\section*{How does a two-photon transition moment come out of a single residue?}

\textbf{Question.} I want to obtain the two-photon transition moment from the quadratic response function $\langle\!\langle \mu_a;\mu_b,C\rangle\!\rangle_{\omega_1,\omega_2}$. That function is a double sum over excited states and contains three operators. The two-photon moment is a single sum, contains two dipole operators and includes the ground state among its intermediate states. How does one turn into the other, with which sign, and what is $C$ for? What do the terms mean in which the intermediate state is the initial or the final state? And how do I apply this to $6s\to7s$ in caesium with two photons of unequal energy, where both levels are spin doublets and no dipole matrix element connects them?

\bigskip
\textbf{Answer.} The eight problems below build the residue formula from the Schr\"odinger equation and then apply it to a model of that transition.

Formulas are in atomic units, so $\hbar=1$ and frequencies are energies. The Hermitian Hamiltonian $H_0$ acts in a space of finite dimension and has orthonormal eigenstates $|n\rangle$ with energies $\omega_n$, measured from the ground state, so that $\omega_0=0$. The ground state $|0\rangle$ and the final state $|f\rangle$ are nondegenerate, and there is no damping. Perturbations are switched on adiabatically, so that away from resonance each order of the response oscillates at sums and differences of the driving frequencies. Light couples through the dipole operator $\boldsymbol\mu$, whose Cartesian components carry the indexes $a,b$.

For an operator $X$ write $X_{mn}=\langle m|X|n\rangle$ and $\bar X=X-X_{00}$. The projector on the excited states and the reduced resolvent are
\begin{equation}
Q=1-|0\rangle\langle0|,\qquad
G(\omega)=\sum_{n\ne0}\frac{|n\rangle\langle n|}{\omega_n-\omega}.
\label{eq:G}
\end{equation}
For real $\omega$ the operator $G(\omega)$ is Hermitian, and $G(\omega)|0\rangle=0$.

\subsection*{Problem 1. The state to second order}

Let $B$ and $C$ be Hermitian, let $\lambda_B$ and $\lambda_C$ be real, and add to $H_0$ the perturbation
\begin{equation}
V(t)=2\lambda_B B\cos\omega_1t+2\lambda_C C\cos\omega_2t .
\end{equation}
Take $\omega_1$, $\omega_2$ and $\omega_\sigma=\omega_1+\omega_2$ nonzero and off resonance. Write the state as $c(t)\,(|0\rangle+|\chi\rangle)$ with $\langle0|\chi\rangle=0$. Find the coefficients of $\lambda_Be^{-i\omega_1t}$, $\lambda_Ce^{-i\omega_2t}$ and $\lambda_B\lambda_Ce^{-i\omega_\sigma t}$ in $|\chi\rangle$.

\textbf{Solution.} Projecting the Schr\"odinger equation on $\langle0|$ gives $i\dot c/c=V_{00}+\langle0|V|\chi\rangle$. Projecting it with $Q$ and eliminating $\dot c/c$ gives
\begin{equation}
(i\partial_t-H_0)|\chi\rangle=QV|0\rangle+Q\bar V|\chi\rangle-\langle0|V|\chi\rangle\,|\chi\rangle .
\end{equation}
Since $|\chi\rangle$ starts at first order, the three terms on the right start at first, second and third order. On a component proportional to $e^{-i\omega t}$ the operator on the left is $\omega-H_0$, whose inverse among the excited states is $-G(\omega)$. The first term therefore yields
\begin{equation}
|\chi_B\rangle=-G(\omega_1)B|0\rangle,\qquad
|\chi_C\rangle=-G(\omega_2)C|0\rangle .
\label{eq:first}
\end{equation}
Inserting these in the second term yields
\begin{equation}
|\chi_{BC}\rangle=G(\omega_\sigma)\bigl[\bar B\,G(\omega_2)\,C+\bar C\,G(\omega_1)\,B\bigr]|0\rangle .
\label{eq:second}
\end{equation}
The components with the opposite time dependence follow by reversing the signs of the frequencies.

\subsection*{Problem 2. The response functions}

For a Hermitian operator $A$, define $\langle\!\langle A;C\rangle\!\rangle_{\omega_2}$ as the coefficient of $\lambda_Ce^{-i\omega_2t}$ in the expectation value $\langle A\rangle$, and $\langle\!\langle A;B,C\rangle\!\rangle_{\omega_1,\omega_2}$ as the coefficient of $\lambda_B\lambda_Ce^{-i\omega_\sigma t}$. Express both through $G$.

\textbf{Solution.} The factor $c(t)$ cancels from the normalised expectation value, leaving
\begin{equation}
\langle A\rangle-A_{00}=
\frac{\langle0|A|\chi\rangle+\langle\chi|A|0\rangle+\langle\chi|\bar A|\chi\rangle}{1+\langle\chi|\chi\rangle}.
\end{equation}
The numerator starts at first order and $\langle\chi|\chi\rangle$ at second, so the denominator first contributes at third order. The component of the bra $\langle\chi|$ that varies as $e^{-i\omega t}$ is the adjoint of the component of the ket that varies as $e^{+i\omega t}$. Bras thus carry reversed frequencies, and \eqref{eq:first} gives
\begin{equation}
\langle\!\langle A;C\rangle\!\rangle_{\omega_2}=-\bigl[A\,G(\omega_2)\,C+C\,G(-\omega_2)\,A\bigr]_{00}.
\label{eq:lin}
\end{equation}
At second order each of the three terms in the numerator contributes two products:
\begin{equation}
\begin{aligned}
\langle\!\langle A;B,C\rangle\!\rangle_{\omega_1,\omega_2}
={}&\bigl[A\,G(\omega_\sigma)\,\bar B\,G(\omega_2)\,C+A\,G(\omega_\sigma)\,\bar C\,G(\omega_1)\,B\bigr]_{00}\\
+{}&\bigl[C\,G(-\omega_2)\,\bar B\,G(-\omega_\sigma)\,A+B\,G(-\omega_1)\,\bar C\,G(-\omega_\sigma)\,A\bigr]_{00}\\
+{}&\bigl[B\,G(-\omega_1)\,\bar A\,G(\omega_2)\,C+C\,G(-\omega_2)\,\bar A\,G(\omega_1)\,B\bigr]_{00}.
\end{aligned}
\label{eq:quad}
\end{equation}
The first two lines come from \eqref{eq:second} and its adjoint, and the third from two first-order factors. The two resolvents in each product make up the double sum over excited states.

\subsection*{Problem 3. The residue}

Choose two positive frequencies with
\begin{equation}
\omega'+\omega''=\omega_f ,
\end{equation}
neither of which equals an excitation energy $\omega_n$. Put $A=\mu_a$, $B=\mu_b$ and $\omega_1=-\omega''$. Find the residue of \eqref{eq:quad} at $\omega_2=\omega_f$, and remove the operator $C$ from the result.

\textbf{Solution.} As $\omega_2\to\omega_f$, the sum frequency $\omega_\sigma$ tends to $\omega'$. The resolvents $G(\omega')$ and $G(\omega'')$ are finite by assumption. Those at $-\omega'$, $-\omega''$ and $-\omega_f$ are finite because all excitation energies are positive. The remaining resolvent has a simple pole:
\begin{equation}
\lim_{\omega_2\to\omega_f}(\omega_2-\omega_f)\,G(\omega_2)=-|f\rangle\langle f| .
\end{equation}
It occurs in the first and fifth products of \eqref{eq:quad}, and in both it stands directly before $C|0\rangle$. The projector $|f\rangle\langle f|$ cuts each of these products in two and leaves the common factor $\langle f|C|0\rangle$:
\begin{equation}
\boxed{\;\mathcal R_{ab}\equiv\lim_{\omega_2\to\omega_f}(\omega_2-\omega_f)\,
\langle\!\langle\mu_a;\mu_b,C\rangle\!\rangle_{-\omega'',\omega_2}
=-S_{ab}\,\langle f|C|0\rangle\;}
\label{eq:res}
\end{equation}
with
\begin{equation}
S_{ab}=\langle0|\mu_a\,G(\omega')\,\bar\mu_b|f\rangle+\langle0|\mu_b\,G(\omega'')\,\bar\mu_a|f\rangle .
\label{eq:Sbar}
\end{equation}
One of the two sums has collapsed to the single state $f$. The minus sign comes from multiplying the denominator $\omega_f-\omega_2$ by $\omega_2-\omega_f$.

The tensor $S_{ab}$ does not contain $C$, so any Hermitian $C$ with $C_{f0}\ne0$ serves to expose the pole. By \eqref{eq:lin}, the residue of $\langle\!\langle C;C\rangle\!\rangle_{\omega_2}$ at the same pole is $\mathcal N=|C_{f0}|^2$. Hence
\begin{equation}
|S_{ab}|^2=\frac{|\mathcal R_{ab}|^2}{\mathcal N},
\end{equation}
which is independent of $C$ and of the phase of $|f\rangle$.

\subsection*{Problem 4. Putting the ground state back into the sum}

Show that \eqref{eq:Sbar} equals a sum over all states, the ground state included, with unbarred dipole operators.

\textbf{Solution.} The constant subtracted in $\bar\mu_b$ multiplies $\langle n|f\rangle$, so it affects the term $n=f$ alone, and the same holds for $\bar\mu_a$. With $\omega_f-\omega'=\omega''$ and $\omega_f-\omega''=\omega'$, the two subtractions contribute
\begin{equation}
-\frac{(\mu_a)_{0f}(\mu_b)_{00}}{\omega''}-\frac{(\mu_b)_{0f}(\mu_a)_{00}}{\omega'} .
\end{equation}
Extending the two unbarred sums to $n=0$ would add
\begin{equation}
\frac{(\mu_a)_{00}(\mu_b)_{0f}}{0-\omega'}+\frac{(\mu_b)_{00}(\mu_a)_{0f}}{0-\omega''} .
\end{equation}
These expressions are equal: the subtraction in either ordering supplies the ground-state term of the other. Therefore
\begin{equation}
\boxed{\;S_{ab}=\sum_{n}\left[
\frac{\langle0|\mu_a|n\rangle\langle n|\mu_b|f\rangle}{\omega_n-\omega'}
+\frac{\langle0|\mu_b|n\rangle\langle n|\mu_a|f\rangle}{\omega_n-\omega''}\right]\;}
\label{eq:S}
\end{equation}
with $n$ running over all states. The step used the condition $\omega'+\omega''=\omega_f$.

Two properties follow. First, adding a constant vector to $\boldsymbol\mu$ leaves \eqref{eq:Sbar} unchanged, so $S_{ab}$ is independent of the origin of coordinates, even for a charged system. Second, \eqref{eq:S} obeys
\begin{equation}
S_{ab}(\omega',\omega'')=S_{ba}(\omega'',\omega') .
\label{eq:sym}
\end{equation}
The tensor is thus symmetric for equal photon energies, and an antisymmetric part requires $\omega'\ne\omega''$.

\subsection*{Problem 5. Why this is the two-photon moment}

Let $V=-\boldsymbol\mu\cdot\mathbf E(t)$ with
\begin{equation}
\mathbf E(t)=\mathcal E'\,\mathbf e'\cos\omega't+\mathcal E''\,\mathbf e''\cos\omega''t ,
\end{equation}
where $\mathbf e'$ and $\mathbf e''$ are real unit vectors and $\omega'\ne\omega''$. Find the part of the amplitude of $|f\rangle$ that grows with time, to second order in the fields.

\textbf{Solution.} Expand the state as $\sum_nc_ne^{-i\omega_nt}|n\rangle$, so that
\begin{equation}
i\dot c_n=\sum_kV_{nk}\,e^{i(\omega_n-\omega_k)t}\,c_k .
\end{equation}
Starting from $c_k=\delta_{k0}$, the part $e^{-i\omega't}$ of the first field produces, for every $n$ including $n=0$,
\begin{equation}
c_n^{(1)}=\frac{\mathcal E'}{2}\,\frac{\langle n|\mathbf e'\cdot\boldsymbol\mu|0\rangle}{\omega_n-\omega'}\,e^{i(\omega_n-\omega')t}.
\end{equation}
The second field produces the same expression with double primes. Insert both in the equation for $c_f$. A term is constant in time when its two field frequencies add up to $\omega_f$, which for $\omega'\ne\omega''$ selects one absorption from each field, in either order. The constant part of $i\dot c_f$ is
\begin{equation}
W=-\frac{\mathcal E'\mathcal E''}{4}\Bigl(\sum_{a,b}e'_a\,e''_b\,S_{ab}\Bigr)^{*} .
\label{eq:W}
\end{equation}
The complex conjugate appears because \eqref{eq:S} has $\langle0|$ on the left and $|f\rangle$ on the right. The growing part of $c_f$ is $-iWt$, and the leading term of the transition probability at this order is $|W|^2t^2$. The index $a$ belongs to the photon of energy $\omega'$, and $b$ to the photon of energy $\omega''$.

\subsection*{Problem 6. The terms $n=0$ and $n=f$}

Collect these two terms of \eqref{eq:S}. Specialise them to one axis and equal photon energies, and evaluate them for one electron in a two-level model of a semiconductor double quantum dot.

\textbf{Solution.} Let $\Delta\mu_a=(\mu_a)_{ff}-(\mu_a)_{00}$ be the change of the permanent dipole moment. The terms with $n=f$ have the denominators $\omega''$ and $\omega'$, and those with $n=0$ were written out in Problem 4. Together they give
\begin{equation}
S^{\rm dip}_{ab}=\frac{(\mu_a)_{0f}\,\Delta\mu_b}{\omega''}+\frac{(\mu_b)_{0f}\,\Delta\mu_a}{\omega'} .
\label{eq:dip}
\end{equation}
Along one axis, with the Cartesian index dropped, this is $\mu_{0f}\,\Delta\mu\;\omega_f/(\omega'\omega'')$. For $\omega'=\omega''=\omega_f/2$ it becomes
\begin{equation}
S^{\rm dip}=\frac{2\,\mu_{0f}\,(\mu_{ff}-\mu_{00})}{\omega_f/2} .
\label{eq:dipeq}
\end{equation}
The contribution needs both a one-photon transition moment and a change of dipole moment. It vanishes for states of definite parity, whose permanent moments are zero.

For the double dot, let the Pauli matrices $\tau_x,\tau_z$ act on two sites a distance $d$ apart, and take
\begin{equation}
H_0=\frac{\omega_f}{2}\,(1+\tau_z\cos\theta+\tau_x\sin\theta),\qquad \mu=-\frac d2\,\tau_z .
\end{equation}
The eigenvectors are $|0\rangle=(-\sin\frac\theta2,\cos\frac\theta2)$ and $|f\rangle=(\cos\frac\theta2,\sin\frac\theta2)$. They give $\mu_{0f}=\frac d2\sin\theta$ and $\Delta\mu=-d\cos\theta$. With no third state, \eqref{eq:dipeq} is the whole moment, $S=-d^2\sin2\theta/\omega_f$. It is zero for the symmetric double dot, $\theta=\pi/2$, and for uncoupled sites, $\theta=0$.

\subsection*{Problem 7. An $s\to s$ transition of an electron with spin}

Consider one electron in a central field with spin--orbit coupling and no nuclear spin, with $\boldsymbol\mu=-\mathbf r$. The initial and final levels are $s_{1/2}$ doublets with projections $m=\pm\frac12$. Both beams travel along $z$ and are polarised in the $xy$ plane. Show that \eqref{eq:res} applies, choose $C$, and carry out the angular sums.

\textbf{Solution.} The reflection $z\to-z$ is the product of inversion and a rotation by $\pi$ about $z$. It commutes with $H_0$, $\mu_x$ and $\mu_y$, and on an $s$ state it has the eigenvalue $e^{-i\pi m}=\mp i$. The two values of $m$ therefore lie in separate invariant subspaces. Within each, the initial and final states are nondegenerate, as the derivation requires.

A dipole component cannot serve as $C$, because parity makes its matrix element between two $s$ states zero. The operator
\begin{equation}
C=\sum_m\bigl(|f,m\rangle\langle0,m|+|0,m\rangle\langle f,m|\bigr)
\end{equation}
commutes with the reflection and has $C_{f0}=1$, so that $\mathcal R_{ab}=-S_{ab}$. Parity also removes \eqref{eq:dip}, and the dipole selection rule leaves the $p$ levels as intermediate states.

Label a $p$ level with total angular momentum $j$ by $k$. With real, normalised reduced radial functions $u(r)$, define
\begin{equation}
P_k=\int_0^\infty u_0\,r\,u_k\,dr\;\int_0^\infty u_k\,r\,u_f\,dr .
\end{equation}
In the Cartesian basis of $p$ orbitals the angular matrix elements are $\langle s|r_a/r|p_b\rangle=\delta_{ab}/\sqrt3$ and $\langle p_a|L_c|p_b\rangle=-i\epsilon_{abc}$. Let $\boldsymbol\sigma$ denote the Pauli matrices of the spin. The operator $\mathbf L\cdot\boldsymbol\sigma$ equals $-2$ for $j=\frac12$ and $1$ for $j=\frac32$, so the projectors on the two levels are
\begin{equation}
\Pi_{1/2}=\frac{1-\mathbf L\cdot\boldsymbol\sigma}{3},\qquad
\Pi_{3/2}=\frac{2+\mathbf L\cdot\boldsymbol\sigma}{3}.
\end{equation}
Summed over the sublevels of $k$, the first numerator of \eqref{eq:S} is the spin matrix
\begin{equation}
\frac{P_k}{9}\Bigl(g_k\,\delta_{ab}+i\,h_k\sum_c\epsilon_{abc}\,\sigma_c\Bigr),
\end{equation}
where $(g_k,h_k)=(1,1)$ for $j=\frac12$ and $(2,-1)$ for $j=\frac32$. The second numerator has $a$ and $b$ interchanged, which reverses the sign of the spin term.

Put $\omega'=\omega_f/2+\delta$, $\omega''=\omega_f/2-\delta$ and $D_k=\omega_k-\omega_f/2$. The two denominators are $D_k-\delta$ and $D_k+\delta$. Their reciprocals have the sum $2D_k/(D_k^2-\delta^2)$ and the difference $2\delta/(D_k^2-\delta^2)$. For $a,b$ in the $xy$ plane the spin term contains $\sigma_z=2m$, and
\begin{equation}
S_{ab}=S_{\rm s}\,\delta_{ab}+2im\,S_{\rm v}\,\epsilon_{abz},
\end{equation}
with the scalar and vector moments
\begin{equation}
S_{\rm s}=\frac29\sum_k\frac{g_kP_kD_k}{D_k^2-\delta^2},\qquad
S_{\rm v}=\frac{2\delta}{9}\sum_k\frac{h_kP_k}{D_k^2-\delta^2}.
\label{eq:sv}
\end{equation}
The vector moment is odd in $\delta$, in agreement with \eqref{eq:sym}. It also vanishes if the two members of each $p$ doublet have the same energy and the same $P_k$, since their $h_k$ are opposite. For polarisations that enclose an angle $\varphi$, equation \eqref{eq:W} gives for either $m$
\begin{equation}
|W|^2=\Bigl(\frac{\mathcal E'\mathcal E''}{4}\Bigr)^2\bigl(S_{\rm s}^2\cos^2\varphi+S_{\rm v}^2\sin^2\varphi\bigr).
\label{eq:pol}
\end{equation}
Parallel polarisations thus probe the scalar moment, and crossed polarisations the vector moment.

\subsection*{Problem 8. A model of caesium $6s\to7s$ with unequal photon energies}

Represent the atom by the levels $6s$, $7s$, $6p$ and $7p$. All of the following parameters are assumed, and the results are those of this model. The $7s$ level lies at 2.3 eV. The $6p_{1/2}$ and $6p_{3/2}$ levels lie at 1.4 eV and 1.45 eV, and the $7p_{1/2}$ and $7p_{3/2}$ levels at 2.7 eV and 2.72 eV. The radial products, in units of $a_0^2$, are 30 for both $6p$ levels and −5 for both $7p$ levels.

Find the two moments as the energy is shared unequally between the photons. Find a sharing at which parallel polarisations do not drive the transition. Finally, give the residues and the couplings at $\delta$ = 0.2 eV for an intensity of 1000 W/cm$^2$ in each beam.

\textbf{Solution.} The offsets $D_k$ are 0.25 eV and 0.30 eV for the $6p$ levels, and 1.55 eV and 1.57 eV for the $7p$ levels. By the symmetry \eqref{eq:sym} it suffices to consider $0\le\delta<\omega_f/2$. The $7p$ offsets lie beyond this interval. The $6p$ offsets lie inside it and mark the one-photon resonances $\omega'=\omega_k$, which Problem 3 excludes. Equation \eqref{eq:sv} gives the following values, with the moments in the atomic unit $e^2a_0^2/E_{\rm h}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\delta$ (eV) & $\omega'$ (eV) & $\omega''$ (eV) & $S_{\rm s}$ & $S_{\rm v}$\\
\hline
0 & 1.15 & 1.15 & 1877 & 0\\
0.1 & 1.25 & 1.05 & 2166 & 119\\
0.2 & 1.35 & 0.95 & 4134 & 887\\
0.4 & 1.55 & 0.75 & -2082 & 292\\
0.8 & 1.95 & 0.35 & -355 & 12\\
\hline
\end{tabular}
\end{center}

In the first three rows both moments grow as $\omega'$ approaches the $6p_{1/2}$ level from below. In the last two rows $\omega'$ lies above both $6p$ levels, and $S_{\rm s}$ has changed sign.

Call the two $6p$ offsets $D_1<D_2$. The scalar moment tends to $-\infty$ just above $\delta=D_1$ and to $+\infty$ just below $\delta=D_2$, so it has a zero between them. With the $6p$ terms alone, the condition $D_1(D_2^2-\delta^2)+2D_2(D_1^2-\delta^2)=0$ gives
\begin{equation}
\delta^2=\frac{D_1D_2\,(2D_1+D_2)}{D_1+2D_2},
\end{equation}
or $\delta$ = 0.2657 eV. With the $7p$ terms included, the root is $\delta$ = 0.2658 eV, which corresponds to photons of 1.416 eV and 0.8842 eV. There $S_{\rm v}$ = -8409 atomic units. By \eqref{eq:pol}, the coupling at this sharing vanishes for parallel polarisations and is largest for crossed ones.

A narrow dip in $|S_{\rm s}|$ marks this zero between the two $6p$ resonances at $\delta$ = 0.25 eV and 0.30 eV, while $|S_{\rm v}|$ stays large across it. The curves show the magnitudes of the two moments \eqref{eq:sv} against $\delta$ on a logarithmic scale, with the level energies and radial products held at their assumed values. Away from the resonances the scalar moment dominates, and the vector moment falls towards zero as the photon energies become equal.

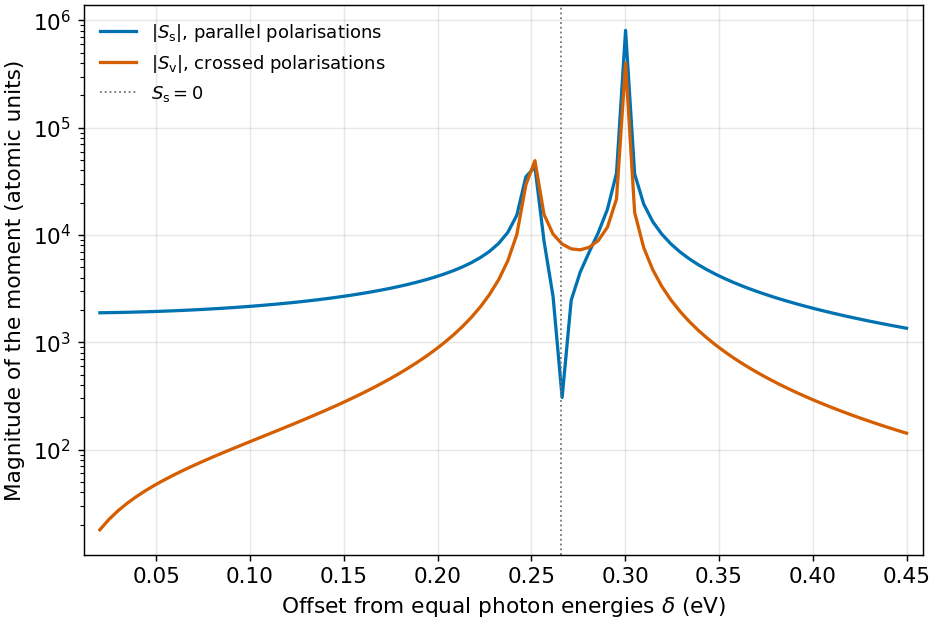

At $\delta$ = 0.2 eV the photon energies are 1.35 eV and 0.95 eV. The residues \eqref{eq:res} are $\mathcal R_{xx}=-S_{\rm s}$ and $\mathcal R_{xy}=-2im\,S_{\rm v}$, with $S_{\rm s}$ = 4134 and $S_{\rm v}$ = 887 atomic units. The scalar moment is 2.20 times its value for equal photons. In SI units the intensity of each beam is $\varepsilon_0c\,\mathcal E^2/2$, so each field amplitude is 868 V/cm. Equation \eqref{eq:pol} then gives $|W|/h$ = 194 kHz for parallel polarisations and 41.6 kHz for crossed polarisations, where $h$ is Planck's constant. The ratio of the crossed to the parallel transition probability in the model is $(S_{\rm v}/S_{\rm s})^2$ = 0.0460.